\section*{Depletion against a back pressure: limits and scaling}

\textbf{Student.} Zinc vapour enters a condensing zone in argon. If I make the zone long enough, why can't I collect all of it?

\textbf{Lecturer.} Because the condensate evaporates too. Take these premises: ideal gas, steady plug flow without axial diffusion, a uniform temperature $T$, and condensation solely on a wall strip of width $W$ that is covered by condensate throughout. The vapour is dilute, so the volumetric flow $Q$, measured at zone conditions, is taken as constant. The net molar flux to the wall is $h(p-p_{\mathrm{eq}})/(RT)$, with constant transfer velocity $h$ and equilibrium pressure $p_{\mathrm{eq}}$. The vapour flow is $Qp/(RT)$, so over a length $dx$
\begin{equation}
Q\,\frac{dp}{dx}=-hW\,(p-p_{\mathrm{eq}}).
\end{equation}
With $p(0)=p_0$ this integrates to
\begin{equation}
p(x)-p_{\mathrm{eq}}=(p_0-p_{\mathrm{eq}})\,e^{-hWx/Q}.
\end{equation}

\textbf{Student.} That is a lot of parameters. Can dimensional analysis thin them out?

\textbf{Lecturer.} Partly. The outlet pressure $p(L)$ depends on $p_0$, $p_{\mathrm{eq}}$, $h$, $W$, $L$ and $Q$. Seven quantities in three independent dimensions (pressure, length, time) leave four groups: $p(L)/p_0$, $W/L$ and
\begin{equation}
s=\frac{p_{\mathrm{eq}}}{p_0},\qquad N=\frac{hWL}{Q}.
\end{equation}
The balance removes $W/L$, since width and length enter through the area $WL$. The utilisation, the fraction of entering vapour that condenses, is then
\begin{equation}
U=1-\frac{p(L)}{p_0}=(1-s)\left(1-e^{-N}\right).
\end{equation}
For $p_0>p_{\mathrm{eq}}$ and any finite length, $U<1-s$.

\textbf{Student.} And if $p_0<p_{\mathrm{eq}}$?

\textbf{Lecturer.} Then $U$ is negative: the film evaporates into the gas, and $1-s$ becomes a lower bound.

\textbf{Student.} Back to condensation. What do small and large $N$ look like?

\textbf{Lecturer.} Expand the exponential for small $N$, and keep it as the correction for large $N$:
\begin{equation}
\frac{U}{1-s}=
\begin{cases}
N-\tfrac12N^2+O(N^3), & N\to0,\\
1-e^{-N}, & N\to\infty.
\end{cases}
\end{equation}
The leading forms $N$ and $1$ meet at $N=1$. The crossovers are therefore $L=Q/(hW)$, $W=Q/(hL)$, $h=Q/(WL)$ or $Q=hWL$, each with the other parameters fixed. There $U$ is $1-1/e$ of its ceiling.

\textbf{Student.} So I should run at low flow?

\textbf{Lecturer.} For utilisation, yes; for collection rate, no. The molar rate is
\begin{equation}
\dot n=\frac{Q(p_0-p_{\mathrm{eq}})}{RT}\left(1-e^{-hWL/Q}\right).
\end{equation}
At small $Q$ it approaches $Q(p_0-p_{\mathrm{eq}})/(RT)$. At large $Q$, with $h$ held fixed,
\begin{equation}
\dot n=\frac{hWL(p_0-p_{\mathrm{eq}})}{RT}\left(1-\frac{hWL}{2Q}+\cdots\right).
\end{equation}
Its derivative with respect to $Q$ is proportional to $1-(1+N)e^{-N}$, which is positive because $e^N>1+N$. More flow raises the rate and lowers the utilisation.

\textbf{Student.} If $s$ is small, may I drop $p_{\mathrm{eq}}$?

\textbf{Lecturer.} Not at every position. With $\xi=hWx/Q$, dropping it leaves $p_0e^{-\xi}$ and discards $p_{\mathrm{eq}}(1-e^{-\xi})$. The ratio of discarded to retained is $s(e^{\xi}-1)$, which grows without bound downstream. The excess $p-p_{\mathrm{eq}}$ has fallen to $p_{\mathrm{eq}}$ at
\begin{equation}
x_*=\frac{Q}{hW}\ln\left(\frac{p_0}{p_{\mathrm{eq}}}-1\right),
\end{equation}
which lies inside the zone if $p_0>2p_{\mathrm{eq}}$ and $L>x_*$.

\textbf{Student.} What about the inlet pressure itself?

\textbf{Lecturer.} Use the supersaturation $\sigma=p_0/p_{\mathrm{eq}}-1$:
\begin{equation}
1-s=\frac{\sigma}{1+\sigma}=
\begin{cases}
\sigma-\sigma^2+\cdots, & \sigma\to0,\\
1-1/\sigma+\cdots, & \sigma\to\infty.
\end{cases}
\end{equation}
The leading forms meet at $\sigma=1$, that is, at $p_0=2p_{\mathrm{eq}}$, where the ceiling is one half.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} Take a model zinc line at 700 K with $p_0=$ 250 Pa in a total pressure of 100000 Pa, $W=$ 10 cm, $L=$ 30 cm and $Q=$ 100 cm$^3$/s. Assume $p_{\mathrm{eq}}=$ 25 Pa and $h=$ 1 cm/s; the results belong to this model.

\begin{center}
\begin{tabular}{ll}
Inlet vapour fraction $p_0/P$ & 0.25\% \\
Decay length $Q/(hW)$ & 10 cm \\
$N$ & 3 \\
Position $x_*$ & 22.0 cm \\
Outlet pressure & 36.2 Pa \\
Ceiling $1-s$ & 90\% \\
Utilisation $U$ & 85.5\% \\
Collection rate $\dot n$ & 3.67 $\mu$mol/s
\end{tabular}
\end{center}

\textbf{Student.} I'd still double the length.

\textbf{Lecturer.} Compare the two losses:
\begin{equation}
1-U=s+(1-s)e^{-N}.
\end{equation}
The first is set by equilibrium, the second by transfer; they are equal when $L=x_*$. This zone is longer than $x_*$, so the equilibrium loss is the larger. Doubling $L$ gives $U=$ 89.8\%; doubling $p_0$ instead gives 90.3\%.

The total loss levels off at the equilibrium loss $s$, while the transfer loss keeps falling exponentially and drops below $s$ at $L=x_*=$ 22.0 cm. The losses are plotted on a logarithmic scale against the zone length $L$, with $p_0=$ 250 Pa, $p_{\mathrm{eq}}=$ 25 Pa, $W=$ 10 cm, $Q=$ 100 cm$^3$/s and $h=$ 1 cm/s held fixed.

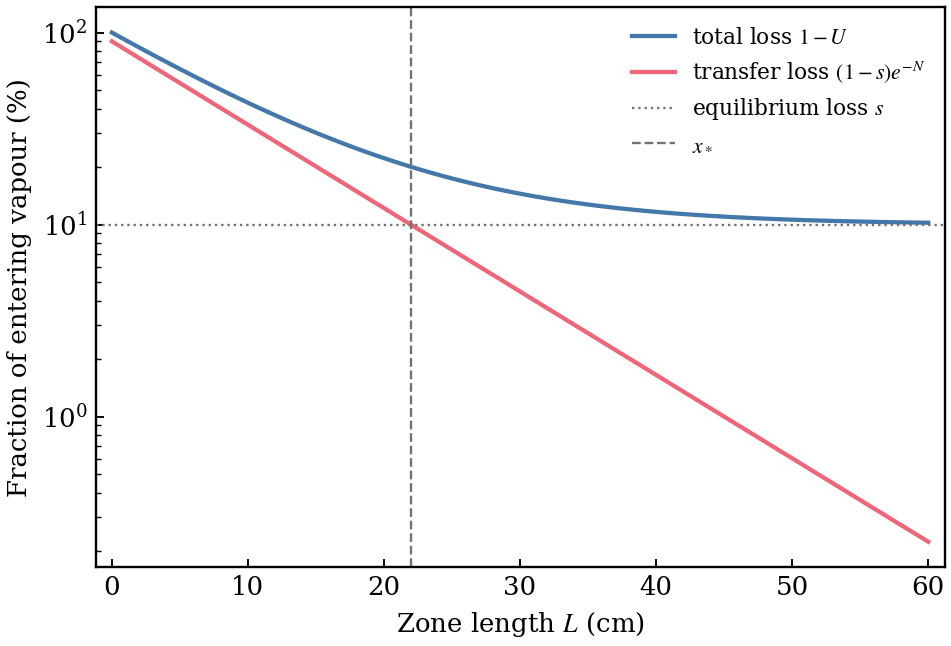

\textbf{Student.} So doubling $p_0$ also cleans the exhaust?

\textbf{Lecturer.} No. The outlet pressure rises to 48.6 Pa. A smaller fraction escapes, but a larger amount. Doubling $L$ lowers the outlet pressure to 25.6 Pa, still above $p_{\mathrm{eq}}$.